EFFECTIVE MILLER FACTOR OF THE GATE-DRAIN CAPACITANCE IN DELAY

Result

Over a window in which the output of a stage changes by ΔV_out ≠ 0 and its input by ΔV_in, the gate-drain capacitance C_gd takes the same charge from the output node as a grounded capacitor k C_gd, with

k = 1 − ΔV_in/ΔV_out.

For an inverter whose window starts with the output at its initial rail and ends at half swing, 1 ≤ k ≤ 3. The value within this range depends on how far the input moves inside the window.

1. Premises and conventions

(a) All voltages are measured from ground. The supply V is constant. The input rises from 0 to V, and the output falls from V.

(b) C_gd is the total capacitance between the input and output nodes. In a three-dimensional gate it is the sum over all sheets, fingers and contact sidewalls, and over both transistors of the inverter, because these capacitances lie in parallel between the same two nodes.

(c) C_L is the total capacitance from the output to nodes of constant voltage. C_gd and C_L do not depend on voltage.

(d) The input waveform V_in(t) is prescribed.

(e) I(t) is the net current that the transistors draw out of the output node, without the capacitor currents. It is positive when it discharges the node.

(f) Δ means the value at the end of the window minus the value at its start.

2. Charge balance over a window

The currents leaving the output node sum to zero:

I + C_L dV_out/dt + C_gd d(V_out − V_in)/dt = 0.

Integrate from t₁ to t₂. With constant capacitances each derivative integrates to a difference of end values:

Q ≡ ∫ I dt = −C_L ΔV_out − C_gd (ΔV_out − ΔV_in).

Take out the factor ΔV_out, which is not zero:

Q = −(C_L + k C_gd) ΔV_out,  k = 1 − ΔV_in/ΔV_out.   (1)

The waveforms between the end points have dropped out.

3. Why the replacement gives the right crossing time

Replace C_gd by a grounded capacitor k C_gd. Keep the starting voltage V_out(t₁) and the same current I(t) as a function of time. For C_L + k C_gd > 0 the replaced circuit changes by

−Q/(C_L + k C_gd) = ΔV_out

between t₁ and t₂, by (1). It therefore reaches the same final voltage at t₂. If I > 0 throughout the window, its output falls steadily, so t₂ is its first arrival there.

The replacement fixes the end point. It does not state that the two waveforms agree inside the window.

4. Bounds for half-swing timing

Let the window start with V_out = V and end with V_out = V/2. Then ΔV_out = −V/2, and

k = 1 + 2ΔV_in/V.   (2)

The input rises monotonically between the rails, so 0 ≤ ΔV_in ≤ V. Inserting the two limits in (2) gives

1 ≤ k ≤ 3.

• Input at rest during the window: ΔV_in = 0, k = 1.
• Input moves by half the supply: ΔV_in = V/2, k = 2.
• Input makes its full swing: ΔV_in = V, k = 3.

For a rising output and a falling input both differences change sign. Their ratio, and so k, stays the same.

5. Model of a buffer whose output lags

The window needs a starting time. The model sets it as follows.

• The input is a ramp: V_in = V t/τ for 0 ≤ t ≤ τ, and V_in = V afterwards.
• Until the input reaches a release level V_s = sV, with 0 ≤ s < 1, the pull-up transistor holds the output at V.
• From t_s = sτ on, the transistors draw a constant net current I > C_gd V/τ, at least until the output reaches V/2.

Before release the output is constant, and the current C_gd dV_in/dt that enters through C_gd flows off through the pull-up transistor. This charge lies outside the window, which starts at t_s.

Let θ be the time from release to the half-swing crossing.

Output slope. The balance of section 2 gives

dV_out/dt = −(I − C_gd V/τ)/(C_L + C_gd) during the ramp,
dV_out/dt = −I/(C_L + C_gd) after it.

Both are negative, so the output crosses V/2 once.

Case A: the output lags, so that the ramp ends before the crossing. The input moves by ΔV_in = V − V_s inside the window. From (2),

k = 3 − 2s.   (3)

The charge drawn is Q = Iθ. With ΔV_out = −V/2, equation (1) gives

θ = V (C_L + k C_gd)/(2I).   (4)

Condition for case A. The output must still be at or above V/2 at t = τ. Its fall during the ramp is the slope times (1 − s)τ, hence

(I − C_gd V/τ)(1 − s)τ ≤ (C_L + C_gd) V/2.

Move the term with C_gd V to the right:

I(1 − s)τ ≤ (V/2)[C_L + C_gd + 2(1 − s)C_gd] = (V/2)[C_L + (3 − 2s)C_gd].

Division by I turns this into θ ≥ (1 − s)τ, with θ from (4).

Case B: the crossing falls within the ramp. The output then falls by V/2 at the ramp slope:

θ = V (C_L + C_gd)/[2(I − C_gd V/τ)].

The input moves by Vθ/τ, so k = 1 + 2θ/τ. Since θ < (1 − s)τ here, k < 3 − 2s. For a given release level, a lagging output thus has the largest factor.

Delay. Count the delay t_d from the half-swing crossing of the input, at τ/2, to that of the output, at t_s + θ. In case A

t_d = V (C_L + k C_gd)/(2I) + (s − 1/2)τ,  k = 3 − 2s.   (5)

For s = 1/2 the second term vanishes and k = 2. For other release levels both the factor and the second term change, so k has to be used together with the starting time that defines it.

6. Check of the upper bound by an input jump

Let the input jump from 0 to V at t = 0, and let the constant current I start at that moment. The condition I > C_gd V/τ is dropped for this check.

During the jump the finite current I removes no charge. Charge balance gives an upward step δ of the output:

(C_L + C_gd) δ = C_gd V.

The output must then fall by V/2 + δ at the slope −I/(C_L + C_gd):

θ = (C_L + C_gd)(V/2 + δ)/I = [(C_L + C_gd)V/2 + C_gd V]/I = V (C_L + 3C_gd)/(2I).

This is (4) with k = 3, found without the use of k.

7. Illustration: heavily loaded clock buffer

A model clock buffer made of stacked nanosheet transistors has a supply V = 0.7 V, an input ramp time τ = 10 ps and a load C_L = 40 fF. It has 20 gate fingers in parallel.

Assumed model parameters:
• gate-drain capacitance per finger, both transistors together: 0.1 fF
• release level V_s = 0.3 V
• net discharge current I = 1 mA

Step 1, coupling capacitance. C_gd = 2 fF, so C_L/C_gd = 20.

Step 2, factor. The input moves by ΔV_in = V − V_s = 0.400 V after release, and the output by ΔV_out = −0.350 V. Hence

k = 1 − ΔV_in/ΔV_out = 2.14.

Step 3, time from release to half swing. Equation (4) gives θ = 15.5 ps.

Step 4, premises of case A. The rest of the ramp after release lasts (1 − s)τ = 5.71 ps, which is shorter than θ, so the output lags as assumed. The coupled current C_gd V/τ = 0.140 mA is smaller than I.

Step 4 is illustrated by the factor k as a function of the load C_L for three release levels V_s, with V = 0.7 V, τ = 10 ps, C_gd = 2 fF and I = 1 mA held fixed. In case B, k rises with the load along a line common to all release levels; in case A it stays constant at 3 − 2s. For V_s = 0.3 V the two cases meet at C_L = 12.0 fF, well below the load of the model buffer.

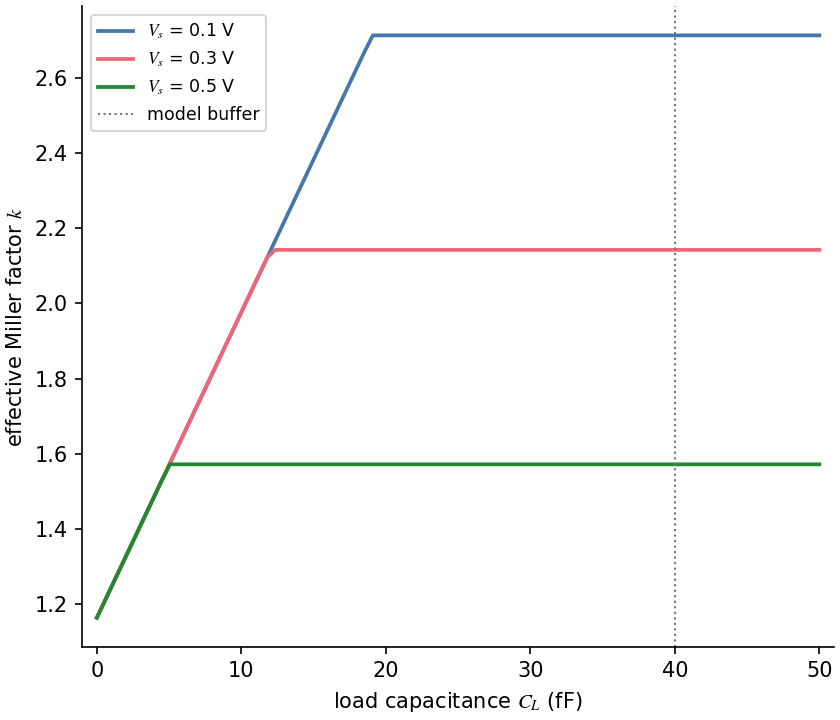

Step 5, charge. The transistors draw Iθ = 15.5 fC. Of this, C_L accounts for 14 fC. The voltage across C_gd changes by 0.750 V in magnitude, which accounts for the other 1.50 fC.

Step 6, delay. Equation (5) gives

t_d = 14.8 ps.

With k = 1 in place of 2.14, and the same release time, the delay would come out as 14.0 ps. The difference, (k − 1)C_gd V/(2I) = 0.800 ps, is the part of this model buffer's delay caused by the motion of the input within the window.